# Margin comments on the core-hole cumulant and its plasmon series

**The statement under comment.** A structureless hole of energy $E_h$, coupled linearly to bosons that start in their ground state, has for $\tau>0$ the propagator

$$G_h(\tau)=-i\exp\!\Big[-iE_h\tau+\int_0^\infty\! d\omega\,\beta(\omega)\,\frac{e^{-i\omega\tau}+i\omega\tau-1}{\omega^2}\Big].$$

If the bosons are plasmons with $\omega_q=\omega_p+q^2/2$, the part of the spectrum with $n$ plasmons has weight $e^{-a}a^n/n!$, where $a=3/(8\sqrt{2\omega_p})$. Atomic units are used in the formulas ($\hbar=m=e=4\pi\varepsilon_0=1$), and energies are converted to eV for the numbers.

## 1. "Structureless" and "linearly"

One core level $\varepsilon$ and one boson mode are enough:

$$H=\varepsilon\,c^\dagger c+\omega\,b^\dagger b+(1-c^\dagger c)\,g\,(b+b^\dagger),\qquad g\ \text{real}.$$

The hole has no spin, no recoil and no inner states. The operator $c^\dagger c$ therefore commutes with $H$, and the core merely selects one of two boson Hamiltonians. With the level filled it is $\omega b^\dagger b$. With the level empty it is

$$H_1=\omega b^\dagger b+g(b+b^\dagger).$$

The hole is created suddenly, so the boson vacuum $|0\rangle$ of the filled level is the starting state for $H_1$. The photoelectron does not appear in $H$; the satellites found below are intrinsic in this sense.

## 2. "Has the propagator": the omitted algebra

Put $B=b+\lambda$ with $\lambda=g/\omega$. Completing the square gives

$$H_1=\omega B^\dagger B-\frac{g^2}{\omega}.$$

The shift leaves the commutator unchanged, so the levels of $H_1$ are $n\omega-a\omega$ with $a=\lambda^2=g^2/\omega^2$.

From $b|0\rangle=0$ follows $B|0\rangle=\lambda|0\rangle$. The old vacuum is a coherent state of the new oscillator:

$$|0\rangle=e^{-a/2}\sum_{n=0}^\infty\frac{\lambda^n}{\sqrt{n!}}\,|n\rangle_B .$$

Squaring the coefficients gives the Poisson weights $P_n=e^{-a}a^n/n!$. Summing over the levels gives

$$\langle0|e^{-iH_1\tau}|0\rangle=e^{-a+ia\omega\tau}\sum_n\frac{(a e^{-i\omega\tau})^n}{n!}=\exp\!\big[a(e^{-i\omega\tau}+i\omega\tau-1)\big].$$

This is the general statement for $\beta(\omega')=g^2\delta(\omega'-\omega)$.

## 3. "Up to sign convention"

Removing the core electron costs $-\varepsilon$ before the bosons respond, so $E_h=-\varepsilon$. The time-ordered electron function $G(t)=-i\langle T\,c(t)c^\dagger(0)\rangle$ describes the same process at $t=-\tau<0$:

$$G(t)=i\exp\!\big[-i\varepsilon t+a(e^{i\omega t}-i\omega t-1)\big],\qquad t<0 .$$

Both signs inside the bracket change together with the sign of time. On the electron energy scale $E$ the removal spectrum is

$$A(E)=\langle0|\delta(E-\varepsilon+H_1)|0\rangle=\sum_nP_n\,\delta(E-\varepsilon-a\omega+n\omega).$$

The main line lies above $\varepsilon$ by $a\omega$, which means a smaller binding energy. The satellites lie below the main line by $n\omega$.

## 4. "The second-order cumulant suffices"

Write the exponent of comment 2 as $C(\tau)$. It vanishes at $\tau=0$ together with its first derivative, and $C''(\tau)=-g^2e^{-i\omega\tau}$. Integrating twice gives

$$C(\tau)=-\int_0^\tau\!dt_1\int_0^{t_1}\!dt_2\;g^2e^{-i\omega(t_1-t_2)} .$$

This is the second-order term of perturbation theory. Since the solved model has $e^{C}$ with $C$ proportional to $g^2$, the logarithm contains no terms in $g^4$ or higher.

Placing the second-order term in a Dyson equation instead gives a different spectrum. With $z$ measured from $E_h$, the self-energy built on the bare hole is $g^2/(z-\omega)$. The poles obey $z^2-\omega z-g^2=0$ and are separated by $\omega\sqrt{1+4a}$, not by $\omega$. The lower pole has weight $\tfrac12(1+1/\sqrt{1+4a})$ in place of $e^{-a}$. These are the results of a boson space cut off after $n=1$.

## 5. "The integral over $\beta$"

For many independent modes the vacuum amplitudes multiply, so their exponents add. This defines

$$\beta(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q),\qquad a=\int_0^\infty\frac{\beta(\omega)}{\omega^2}\,d\omega .$$

The total boson number remains Poisson distributed. For two modes the binomial theorem gives

$$\sum_{k=0}^n\frac{a_1^k}{k!}\frac{a_2^{n-k}}{(n-k)!}=\frac{(a_1+a_2)^n}{n!},$$

and further modes are added one at a time.

The main line now lies above $\varepsilon$ by $\Delta=\int(\beta/\omega)\,d\omega$. The $n=1$ part of the spectrum is $e^{-a}\beta(\omega)/\omega^2$ at a distance $\omega$ below the main line. Its mean distance is therefore $\Delta/a$.

A finite $a$ is a premise of the series. If $\beta$ were proportional to $\omega$ near zero, the integral for $a$ would diverge logarithmically and the weight $e^{-a}$ of the main line would vanish. The plasmon dispersion used here has no modes below $\omega_p$.

## 6. "For plasmons": where the coupling comes from

Take $N$ electrons in a volume $\Omega$ with a neutralising background, and place the hole at the origin. The filled core is counted as part of the background. Let one plasmon carry the whole density response at each $q$, so that $\rho_q=s_q(b_q+b_{-q}^\dagger)$. The f-sum rule then fixes the amplitude:

$$\omega_q s_q^2=\frac{Nq^2}{2}.$$

The hole has charge $+1$ and attracts the electrons with the energy $-\Omega^{-1}\sum_q(4\pi/q^2)\rho_q$. Hence $g_q=-4\pi s_q/(\Omega q^2)$. With $\omega_p^2=4\pi N/\Omega$,

$$g_q^2=\frac{2\pi\,\omega_p^2}{\Omega\,q^2\,\omega_q}.$$

The minus sign of $g_q$ drops out of the spectrum, which contains $g_q^2$.

## 7. "One finds $a$": the omitted integral

Replace the sum by $\Omega\int 4\pi q^2dq/(2\pi)^3$. The factor $q^2$ from the volume element cancels the one in $g_q^2$. Without a cutoff in $q$,

$$a=\frac{\omega_p^2}{\pi}\int_0^\infty\frac{dq}{(\omega_p+q^2/2)^3}.$$

The substitution $q=\sqrt{2\omega_p}\,x$ and $\int_0^\infty dx/(1+x^2)^3=3\pi/16$ give

$$a=\frac{3}{8\sqrt{2\omega_p}} .$$

The power 3 in the denominator has two sources: $1/\omega_q^2$ from the displacement of the oscillator and $1/\omega_q$ from the coupling. One power fewer gives the shift, and two fewer give the summed coupling:

$$\Delta=\frac{\sqrt{2\omega_p}}{4}=\frac43\,a\,\omega_p,\qquad \sum_qg_q^2=\frac{\omega_p\sqrt{2\omega_p}}{2}.$$

The change of variable from $q$ to $\omega$ also gives the spectral density,

$$\beta(\omega)=\frac{\omega_p^2}{\pi\,\omega\sqrt{2(\omega-\omega_p)}},\qquad\omega>\omega_p .$$

The first satellite thus starts at $\omega_p$ below the main line with an integrable inverse-square-root edge, while its mean lies at $4\omega_p/3$.

For the density parameter $r_s$, defined by $N/\Omega=3/(4\pi r_s^3)$, the plasmon energy is $\omega_p=\sqrt{3/r_s^3}$. Therefore $a=3^{3/4}r_s^{3/4}/(8\sqrt2)$, with a prefactor of 0.201.

## 8. The one-mode model in numbers

Consider a jellium model of sodium with the given $r_s=$ 3.93. It has $\omega_p=$ 6.05 eV and $a=$ 0.562. Choose one mode with $\omega=\omega_p$ and $g=\omega_p\sqrt a$, that is, $g/\omega=$ 0.750. The weights follow from comment 2:

| Bosons $n$ | Weight $P_n$ | Ratio to main line, $a^n/n!$ |
|---|---|---|
| 0 | 0.570 | 1 |
| 1 | 0.320 | 0.562 |
| 2 | 0.0901 | 0.158 |
| 3 | 0.0169 | 0.0296 |

The parameter $a$ is the intensity of the first satellite relative to the main line; its share of the whole spectrum is $ae^{-a}$.

At the same coupling the Dyson equation of comment 4 puts its single satellite at 1.80 $\omega_p$ below the main line and gives the main line a weight of 0.777.

The cumulant and the Dyson equation are compared here through the main-line weight that each gives as $r_s$ varies, with one mode held at $\omega=\omega_p$ and $g=\omega_p\sqrt a$. The two weights nearly agree at small $r_s$, where the coupling $a$ is weak. Both fall as $r_s$ grows, but the Dyson weight falls more slowly, so that it increasingly overestimates the main line.

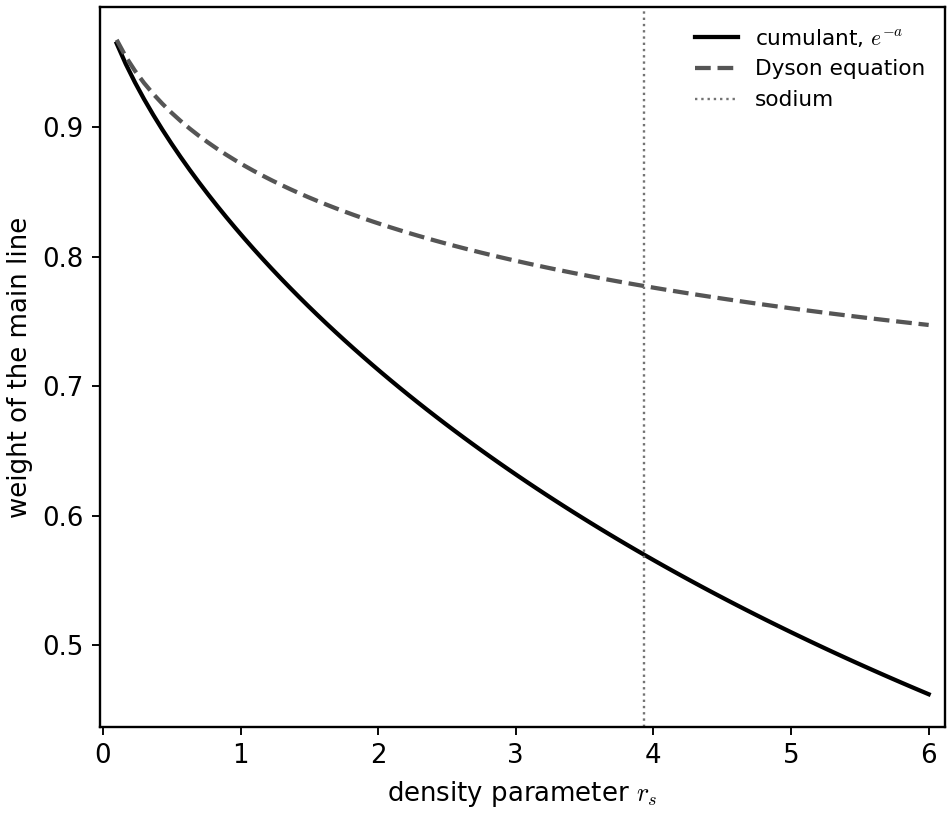

## 9. What one mode reproduces, and what it does not

Two moments allow a comparison without drawing a spectrum. Since $\langle0|H_1|0\rangle=0$, the mean of $A(E)$ stays at $\varepsilon$. Since $\langle0|H_1^2|0\rangle=\sum_q g_q^2$, the root-mean-square width of the whole spectrum is $(\sum_qg_q^2)^{1/2}$.

The table compares two one-mode models with the plasmon continuum. All three have the same $a$ and hence the same $P_n$. Energies are in eV.

| Quantity | One mode, $\omega=\omega_p$ | One mode, $\omega=4\omega_p/3$ | Continuum |
|---|---|---|---|
| Main line above $\varepsilon$ | 3.40 | 4.54 | 4.54 |
| Mean distance of $n=1$ part from main line | 6.05 | 8.07 | 8.07 |
| Root-mean-square width | 4.54 | 6.05 | 7.41 |

The first model has the satellite onsets $n\omega_p$ of the continuum but too small a shift. Moving the mode to $4\omega_p/3$ repairs the shift and the mean satellite position and gives up the onset.

Neither model has the right width. The mean square energy of an emitted plasmon is $\sum_qg_q^2/a=8\omega_p^2/3$, whereas the square of the mean energy is $16\omega_p^2/9$. The continuum variance therefore exceeds that of the second model by a factor of $3/2$.

Some unrelated entries nearly coincide because $a$ is close to $9/16$, and $\sqrt a$ to $3/4$, at this $r_s$. No identity stands behind this.

The comparison separates the two parts of the general statement. The Poisson weights need the single number $a$, and one mode supplies it. The positions and shapes of the satellites need the whole function $\beta(\omega)$.